# The Fano X coefficient for a coupled product of tensors

A system consists of two parts with commuting angular momenta $\mathbf J_1$ and $\mathbf J_2$. A tensor operator $T^{k_1}$ acts on the first part and a tensor operator $U^{k_2}$ on the second. We want the matrix elements of their coupled product between states of definite total angular momentum, given those of each factor in its own subsystem. At each **Predict**, write down your answer before you read on.

## 1. Conventions and the result

Set $\hbar=1$ and $[j]=2j+1$. The state space is the tensor product of the two subsystem spaces, and $\mathbf J=\mathbf J_1+\mathbf J_2$. With Condon–Shortley phases the Clebsch–Gordan coefficients are real, and they define the 3j symbols through

$$\langle a\alpha\,b\beta|c\gamma\rangle=(-1)^{a-b+\gamma}\sqrt{[c]}\begin{pmatrix}a&b&c\\\alpha&\beta&-\gamma\end{pmatrix}.\tag{1}$$

We use three properties of the 3j symbol:

- It vanishes unless its projections add to zero and its upper entries form a triangle with an integer sum.
- Exchanging two columns, or reversing all three projections, multiplies it by $(-1)^{a+b+c}$.
- For an allowed triangle, its squares summed over all three projections give 1.

An irreducible tensor of integer rank $k$ obeys $[J_z,T^k_q]=qT^k_q$ and $[J_\pm,T^k_q]=\sqrt{k(k+1)-q(q\pm1)}\,T^k_{q\pm1}$. The Wigner–Eckart theorem, in the Edmonds convention, reads

$$\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}\langle j\|T^k\|j'\rangle.\tag{2}$$

A reduced element is set to zero if its triangle fails. Any further label, such as a radial quantum number, belongs to one subsystem and accompanies its $j$. States and operators are both coupled with subsystem 1 first:

$$\begin{aligned}|j_1j_2JM\rangle&=\sum_{m_1m_2}\langle j_1m_1\,j_2m_2|JM\rangle\,|j_1m_1\rangle|j_2m_2\rangle,\\W^K_Q=[T^{k_1}\times U^{k_2}]^K_Q&=\sum_{q_1q_2}\langle k_1q_1\,k_2q_2|KQ\rangle\,T^{k_1}_{q_1}\otimes U^{k_2}_{q_2}.\end{aligned}\tag{3}$$

Let $S_{abc}$ be the 3j symbol with upper entries $a,b,c$ and projections $m_a,m_b,m_c$. The 9j symbol, or Fano X coefficient, is defined by

$$\begin{Bmatrix}a&b&c\\d&e&f\\g&h&i\end{Bmatrix}=\sum_{\text{all }m}S_{abc}S_{def}S_{ghi}\,S_{adg}S_{beh}S_{cfi}.\tag{4}$$

There is one factor for each row and one for each column. Each entry carries the same projection in both of its factors.

> **Predict.** The matrix element involves nine angular momenta. Which six triangles must they form, and how would you arrange them in a square?

The bra, the ket and the operator each supply a coupling triangle; make these the columns. Subsystem 1, subsystem 2 and the whole system each supply a Wigner–Eckart triangle; make these the rows. With $t=\langle j_1\|T^{k_1}\|j_1'\rangle$ and $u=\langle j_2\|U^{k_2}\|j_2'\rangle$, the result to be proved is

$$\boxed{\langle j_1j_2J\|W^K\|j_1'j_2'J'\rangle=\sqrt{[J][J'][K]}\;X\,t\,u},\qquad X=\begin{Bmatrix}j_1&j_1'&k_1\\j_2&j_2'&k_2\\J&J'&K\end{Bmatrix}.\tag{5}$$

The column triangles hold whenever the coupled states and the operator exist. If a row triangle fails, both sides vanish. From here on all six are taken to hold, and the left side is abbreviated to $\langle J\|W\|J'\rangle$.

## 2. Route A: summing over projections

### A1. Isolate the reduced element

Since $T$ commutes with $\mathbf J_2$ and $U$ with $\mathbf J_1$,

$$[\mathbf J,T\otimes U]=[\mathbf J_1,T]\otimes U+T\otimes[\mathbf J_2,U].$$

The products $T_{q_1}\otimes U_{q_2}$ therefore transform like product states. Their combination (3) is an irreducible tensor of rank $K$, and (2) applies to it.

> **Predict.** How can you solve (2) for the reduced element without dividing by a 3j symbol that might be zero?

Multiply by the same phase and the same 3j symbol, then sum over all projections. The squares add to 1, leaving

$$\langle J\|W\|J'\rangle=\sum_{MQM'}(-1)^{J-M}\begin{pmatrix}J&K&J'\\-M&Q&M'\end{pmatrix}\langle JM|W^K_Q|J'M'\rangle.\tag{6}$$

### A2. Uncouple the bra, the ket and the operator

Insert (3) three times. Between product states the matrix element of $T\otimes U$ factorises:

$$\begin{aligned}\langle JM|W^K_Q|J'M'\rangle=\sum&\langle j_1m_1\,j_2m_2|JM\rangle\langle j_1'm_1'\,j_2'm_2'|J'M'\rangle\langle k_1q_1\,k_2q_2|KQ\rangle\\&\times\langle j_1m_1|T_{q_1}|j_1'm_1'\rangle\langle j_2m_2|U_{q_2}|j_2'm_2'\rangle.\end{aligned}$$

The sum runs over the six subsystem projections.

> **Predict.** After (1) and (2) are used in this expression, how many 3j symbols does (6) contain, and which square roots appear?

There are six symbols. Three come from Clebsch–Gordan coefficients and bring $\sqrt{[J][J'][K]}$. Two come from the subsystem matrix elements and bring $tu$. One was already in (6). Thus

$$\langle J\|W\|J'\rangle=\sqrt{[J][J'][K]}\;tu\sum_{\text{all projections}}(-1)^\Phi\,\mathcal C\,\mathcal R,\tag{7}$$

where

$$\mathcal C=\begin{pmatrix}j_1&j_2&J\\m_1&m_2&-M\end{pmatrix}\begin{pmatrix}j_1'&j_2'&J'\\m_1'&m_2'&-M'\end{pmatrix}\begin{pmatrix}k_1&k_2&K\\q_1&q_2&-Q\end{pmatrix},$$

$$\mathcal R=\begin{pmatrix}j_1&k_1&j_1'\\-m_1&q_1&m_1'\end{pmatrix}\begin{pmatrix}j_2&k_2&j_2'\\-m_2&q_2&m_2'\end{pmatrix}\begin{pmatrix}J&K&J'\\-M&Q&M'\end{pmatrix}.$$

The collected exponent is

$$\Phi=(J-M)+(j_1-j_2+M)+(j_1'-j_2'+M')+(k_1-k_2+Q)+(j_1-m_1)+(j_2-m_2).$$

Every nonzero term has $m_1+m_2=M=M'+Q$. The projections then cancel, so the phase can be taken outside the sum:

$$\Phi=J+2j_1+j_1'-j_2'+k_1-k_2.$$

### A3. Match the definition

> **Predict.** Compare $\mathcal C\mathcal R$ with (4). Which symbols need their projections reversed, and which need two columns exchanged?

The entries $j_1$, $j_2$, $J'$ and $K$ carry opposite projections in their two factors. Reverse the first symbol of $\mathcal C$ and the last of $\mathcal R$. This repairs all four and keeps the two projections of $J$ equal. It adds $(j_1+j_2+J)+(J+K+J')$ to the exponent.

Next exchange the last two columns in each symbol of $\mathcal R$, so that the rank stands last. This adds $(j_1+k_1+j_1')+(j_2+k_2+j_2')+(J+K+J')$.

The entries of the array $X$ now carry, row by row, the projections $(-m_1,m_1',q_1)$, $(-m_2,m_2',q_2)$ and $(M,-M',-Q)$. Each runs over a range symmetric about zero, so the sum is (4).

> **Predict.** Does a sign survive when some of the angular momenta are half-integers?

Adding both contributions to $\Phi$ gives

$$2(j_1+j_2+J)+2(j_1+j_1'+k_1)+2(J+J'+K).$$

Each bracket is the sum of a triangle and hence an integer. The exponent is even, the sum in (7) equals $+X$, and (5) is proved.

## 3. Route B: treating operators as vectors

### B1. A bra is an angular momentum state

The operators that map a multiplet $j'$ into a multiplet $j$ form a vector space with scalar product $\mathrm{Tr}(A^\dagger B)$. The dyads $|jm\rangle\langle j'm'|$ are an orthonormal basis. Angular momentum acts on this space by commutation, which multiplies the ket by $\mathbf J$ from the left and the bra by $-\mathbf J$ from the right.

> **Predict.** What projection does $\langle j'm'|$ carry under this action, and what phase turns the bras into a standard multiplet?

Since $-\langle j'm'|J_z=-m'\langle j'm'|$, it carries $\mu=-m'$. The raising operator gives

$$-\langle j',-\mu|J_+=-\sqrt{j'(j'+1)-\mu(\mu+1)}\,\langle j',-\mu-1|,$$

and the lowering operator gives a minus sign likewise. An alternating phase absorbs these signs. The objects

$$B_{j'\mu}=(-1)^{j'+\mu}\langle j',-\mu|$$

therefore form a Condon–Shortley multiplet, and the operator space is a product of two angular momenta, $j$ and $j'$.

### B2. Unit tensors

Couple these two angular momenta, with $j-j'$ an integer:

$$\tau^k_q(jj')=\sum_{m\mu}\langle jm\,j'\mu|kq\rangle\,|jm\rangle B_{j'\mu}.\tag{8}$$

The Clebsch–Gordan transformation is orthogonal, so these unit tensors are again an orthonormal basis.

> **Predict.** What is the reduced element of $\tau^k$?

Take the term $\mu=-m'$ and apply (1). Exchange the last two columns and reverse the projections; the two resulting signs cancel. The remaining phase is $(-1)^{j-m'+q}$, which equals $(-1)^{j-m}$ because $m'=m-q$ and $q$ is an integer. Hence

$$\langle jm|\tau^k_q|j'm'\rangle=(-1)^{j-m}\sqrt{[k]}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix},$$

and the reduced element is $\sqrt{[k]}$.

Let $\Pi_j$ project onto the multiplet $j$. It commutes with $\mathbf J$, so the blocks $\Pi_jT^k_q\Pi_{j'}$ form a rank-$k$ multiplet in the operator space. The Clebsch–Gordan series contains rank $k$ once. The top component is thus a multiple of $\tau^k_k$, and lowering gives the same multiple for every $q$:

$$\Pi_jT^k_q\Pi_{j'}=\frac{\langle j\|T^k\|j'\rangle}{\sqrt{[k]}}\,\tau^k_q(jj').\tag{9}$$

### B3. Two bases for the composite operators

Operators that map the product multiplet $j_1'\otimes j_2'$ into $j_1\otimes j_2$ carry four angular momenta: two from kets and two from bras. Coupling each ket to the bra of its own subsystem gives the basis

$$[\tau^{k_1}(j_1j_1')\times\tau^{k_2}(j_2j_2')]^K_Q=|(j_1j_1')k_1,(j_2j_2')k_2;KQ\rangle.$$

> **Predict.** Which coupling order describes $\tau^K_Q(JJ')$, built from the coupled states? Does coupling the bras cost a phase?

By (1), reversing the projections of the Clebsch–Gordan coefficient in the composite bra gives $(-1)^{j_1'+j_2'-J'}$. Multiplied by the phase $(-1)^{J'+\mu}$ of $B_{J'\mu}$, this becomes $(-1)^{j_1'+\mu_1}(-1)^{j_2'+\mu_2}$, the product of the two subsystem phases. Therefore

$$B_{J'\mu}=\sum_{\mu_1\mu_2}\langle j_1'\mu_1\,j_2'\mu_2|J'\mu\rangle\,B_{j_1'\mu_1}B_{j_2'\mu_2},$$

with no extra sign. Kets couple to kets and bras to bras:

$$\tau^K_Q(JJ')=|(j_1j_2)J,(j_1'j_2')J';KQ\rangle.$$

### B4. The overlap of the two bases

For any four angular momenta $a,b,d,e$,

$$\langle(ad)g,(be)h;i\,m_i|(ab)c,(de)f;i\,m_i\rangle=\sqrt{[c][f][g][h]}\begin{Bmatrix}a&b&c\\d&e&f\\g&h&i\end{Bmatrix}.\tag{10}$$

To prove this, note that both bases share the same ladder operators, so the overlap is independent of $m_i$. Average over $m_i$ and expand both vectors in product states. The result is $1/[i]$ times a sum of six Clebsch–Gordan coefficients, one for each row and column. Conversion by (1) gives the factor $[i]\sqrt{[c][f][g][h]}$, whose $[i]$ cancels.

Reverse the projections in the symbols of the last row and last column, and rename $-m_c,-m_f,-m_g,-m_h$ as summation variables. The sum takes the form (4). The phases from (1) contribute the exponent $2a-2e+c-f+g-h+4m_i$, and the reversals contribute $c+f+g+h+2i$. Their total,

$$2\{(a+d+g)+(c+f+i)-(d+e+f)\}+4m_i,$$

is even, which proves (10).

Applied to the two operator bases, (10) gives

$$[\tau^{k_1}\times\tau^{k_2}]^K_Q=\sum_{JJ'}\sqrt{[k_1][k_2][J][J']}\;X\,\tau^K_Q(JJ').\tag{11}$$

> **Predict.** Equation (11) contains $[k_1][k_2]$ but no $[K]$. How does the prefactor of (5) arise?

By (9), the block of $W^K_Q$ between the two product multiplets is $tu/\sqrt{[k_1][k_2]}$ times the left side of (11). Selecting $J$ and $J'$ picks one term on the right, whose unit tensor has reduced element $\sqrt{[K]}$. Thus

$$\langle J\|W\|J'\rangle=\frac{tu}{\sqrt{[k_1][k_2]}}\sqrt{[k_1][k_2][J][J']}\;X\sqrt{[K]},$$

which is (5).

### B5. State multipoles

The state multipoles of a density operator $\rho$ are its components in these bases:

$$\rho_{KQ}(JJ')=\mathrm{Tr}\{\tau^K_Q(JJ')^\dagger\rho\},\qquad\rho_{k_1q_1,k_2q_2}=\mathrm{Tr}\{(\tau^{k_1}_{q_1}\otimes\tau^{k_2}_{q_2})^\dagger\rho\}.$$

> **Predict.** Do you need a new coefficient to pass from the second set to the first?

You do not. Equation (11) is a real transformation between orthonormal bases, so its inverse is its transpose:

$$\rho_{KQ}(JJ')=\sum_{k_1k_2}\sqrt{[k_1][k_2][J][J']}\;X\sum_{q_1q_2}\langle k_1q_1\,k_2q_2|KQ\rangle\,\rho_{k_1q_1,k_2q_2}.\tag{12}$$

If $\rho=\rho_1\otimes\rho_2$, the trace factorises and the last factor is the product of the two subsystem multipoles.

## 4. What each route assumes

**Both routes** assume a tensor product of two state spaces, complete multiplets in each, and irreducible tensors of integer rank that act on different factors. The coupled states are those of (3), without antisymmetrisation. Both use the phases (1), the normalisation (2) and the definition (4). No Hamiltonian enters, so (5) holds whether or not the coupled states are energy eigenstates.

**Route A** takes the Wigner–Eckart theorem as given and applies it three times, to $T$, $U$ and $W$. It needs the symmetries and the normalisation of the 3j symbol. The product structure enters in A2, where the matrix element factorises. It needs no scalar product or basis for operators.

**Route B** takes as given that each total angular momentum occurs once in the product of two multiplets. From this it obtains (9), the Wigner–Eckart theorem in operator form, and it uses (2) to fix the scale. It needs the trace scalar product, which exists because the multiplets are finite, and the 3j symmetries in B2 to B4. The product structure enters in B3, where four factors are regrouped. It uses no result of Route A, and the completeness of its bases yields (12) as well.

> **Predict.** Which part of (5) depends on the normalisation of reduced elements?

For integer rank, (1) and a column exchange turn (2) into

$$\langle jm|T^k_q|j'm'\rangle=\langle j'm'\,kq|jm\rangle\,\frac{\langle j\|T^k\|j'\rangle}{\sqrt{[j]}}.\tag{13}$$

If the whole fraction is called the reduced element, the prefactor in (5) becomes $\sqrt{[j_1][j_2][J'][K]}$, while $X$ is unchanged.

## 5. A check by hand

Take $j_1=3$, $j_1'=2$, $j_2=j_2'=\tfrac12$, $k_1=k_2=1$, $J=\tfrac72$, $J'=\tfrac32$ and $K=2$, with $t=u=1$.

> **Predict.** Which projections reduce the uncoupled sum to a single term?

Choose $M=\tfrac72$, $Q=2$ and $M'=\tfrac32$. Then $W^2_2=T_1\otimes U_1$, and it connects $|3,3\rangle|{\uparrow}\rangle$ with the component $|2,2\rangle|{\downarrow}\rangle$ of the ket, whose amplitude is $\sqrt{4/5}$. By (13) the subsystem elements are $1/\sqrt7$ and $-1/\sqrt3$, and the composite element is $\langle J\|W\|J'\rangle/\sqrt8$. The reduced element is therefore −0.5521.

The sum (4) gives $X=$ −0.04364. Multiplying by $\sqrt{8\cdot4\cdot5}$, as (5) requires, gives the same value, −0.5521.

## 6. Spin polarisation of Au 4f photoelectrons

Let subsystem 1 be the orbital motion of one electron, with $l=3$, and subsystem 2 its spin. Model the Au 4f shell with these premises:

- The field is central, and the filled levels $j=\tfrac72$ and $j=\tfrac52$ are detected separately.
- Circularly polarised light acts in first order through the dipole operator $r\sqrt{4\pi/3}\,Y_{1,+1}$, adding one unit of angular momentum along $+z$.
- The continuum states are independent of spin. The real radial integrals $R_g$ and $R_d$, to orbital momenta 4 and 2, are the same for both levels.
- Electrons are collected over all directions, without scattering.

Integration over directions removes the interference between different spherical harmonics. Up to a common factor, the yield from a bound state is then the expectation value of an orbital operator $D$, diagonal in the orbital projection $m$. Its eigenvalues are the summed squares of the dipole elements:

$$D(m)=R_g^2\frac{(l+m+1)(l+m+2)}{2(2l+1)(2l+3)}+R_d^2\frac{(l-m)(l-m-1)}{2(2l+1)(2l-1)}.$$

For $l=3$ this separates into tensors of ranks 0, 1 and 2:

$$D=A_0+A_1l_z+A_2(l_z^2-4),\qquad A_0=\frac{4R_g^2+3R_d^2}{21},\qquad A_1=\frac{R_g^2-R_d^2}{14},$$

where $A_2$ is the coefficient of $m^2$ in $D(m)$. The dipole operator commutes with the Pauli matrix $\sigma_z$, so the spin polarisation from level $j$ is

$$P_j=\frac{\mathrm{Tr}(\Pi_jD\sigma_z)}{\mathrm{Tr}(\Pi_jD)}.$$

> **Predict.** Which ranks $(k_1,k_2,K)$ survive in each trace?

The projector $\Pi_j$ is proportional to $\tau^0_0(jj)$, so orthogonality selects $K=0$. The last column of $X$ then requires $k_1=k_2$. The denominator keeps $(0,0,0)$ and equals $[j]A_0$. The numerator keeps $(1,1,0)$.

The scalar part of $l_z\sigma_z$ is $-[l\times\sigma]^0_0/\sqrt3$, and the trace of a scalar over the level is $\sqrt{[j]}$ times its reduced element. Equation (2), applied to $l_z$ and $\sigma_z$, gives $t=\sqrt{l(l+1)(2l+1)}$ and $u=\sqrt6$. Then (5) yields

$$P_j=f_j\frac{A_1}{A_0},\qquad f_j=-\sqrt{\frac{[j]}3}\;X_j\,tu,\qquad X_j=\begin{Bmatrix}3&3&1\\\frac12&\frac12&1\\j&j&0\end{Bmatrix}.$$

The table evaluates $X_j$ from (4). Its last column is the model's polarisation for an assumed ratio $R_d/R_g=$ 0.5.

| $j$ | $X_j$ | $f_j$ | $P_j$ |
|---|---|---|---|
| 7/2 | −0.02728 | 1.000 | 0.237 |
| 5/2 | 0.04200 | −1.333 | −0.316 |

> **Predict.** Can you recover $f_j$ without a 9j symbol? What is the polarisation if both levels are collected together?

The scalar part of $l_z\sigma_z$ is also $\mathbf l\cdot\boldsymbol\sigma/3$, and $\mathbf l\cdot\boldsymbol\sigma=j(j+1)-l(l+1)-\tfrac34$ equals $3$ for $j=\tfrac72$ and $-4$ for $j=\tfrac52$. Hence $f_{7/2}=1$ and $f_{5/2}=-\tfrac43$, in agreement with the table, and

$$P_{7/2}=\frac{3(R_g^2-R_d^2)}{2(4R_g^2+3R_d^2)},\qquad P_{5/2}=-\frac43P_{7/2}.$$

For $R_g^2\ne R_d^2$ the two lines of the model are polarised in opposite senses. Their yields stand in the ratio $8:6$, so the polarisation of the whole shell, $(8P_{7/2}+6P_{5/2})/14$, is zero.

Compared with the $j=\tfrac72$ line, the $j=\tfrac52$ line is polarised $\tfrac43$ times as strongly and in the opposite sense, as the plot against $R_d/R_g$ shows, while the whole shell stays at zero. Both lines reverse sign at $R_d=R_g$, where the rank-1 coefficient $A_1$ vanishes. From the limit in which $R_g$ dominates to that in which $R_d$ dominates, $P_{7/2}$ falls from $\tfrac38$ to $-\tfrac12$ and $P_{5/2}$ rises from $-\tfrac12$ to $\tfrac23$; the vertical line marks the ratio 0.5 assumed in the table.

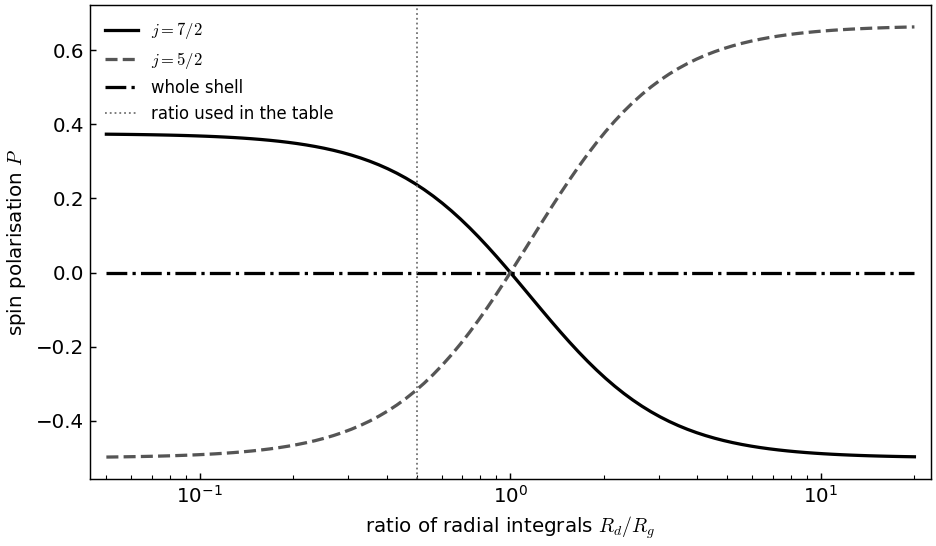

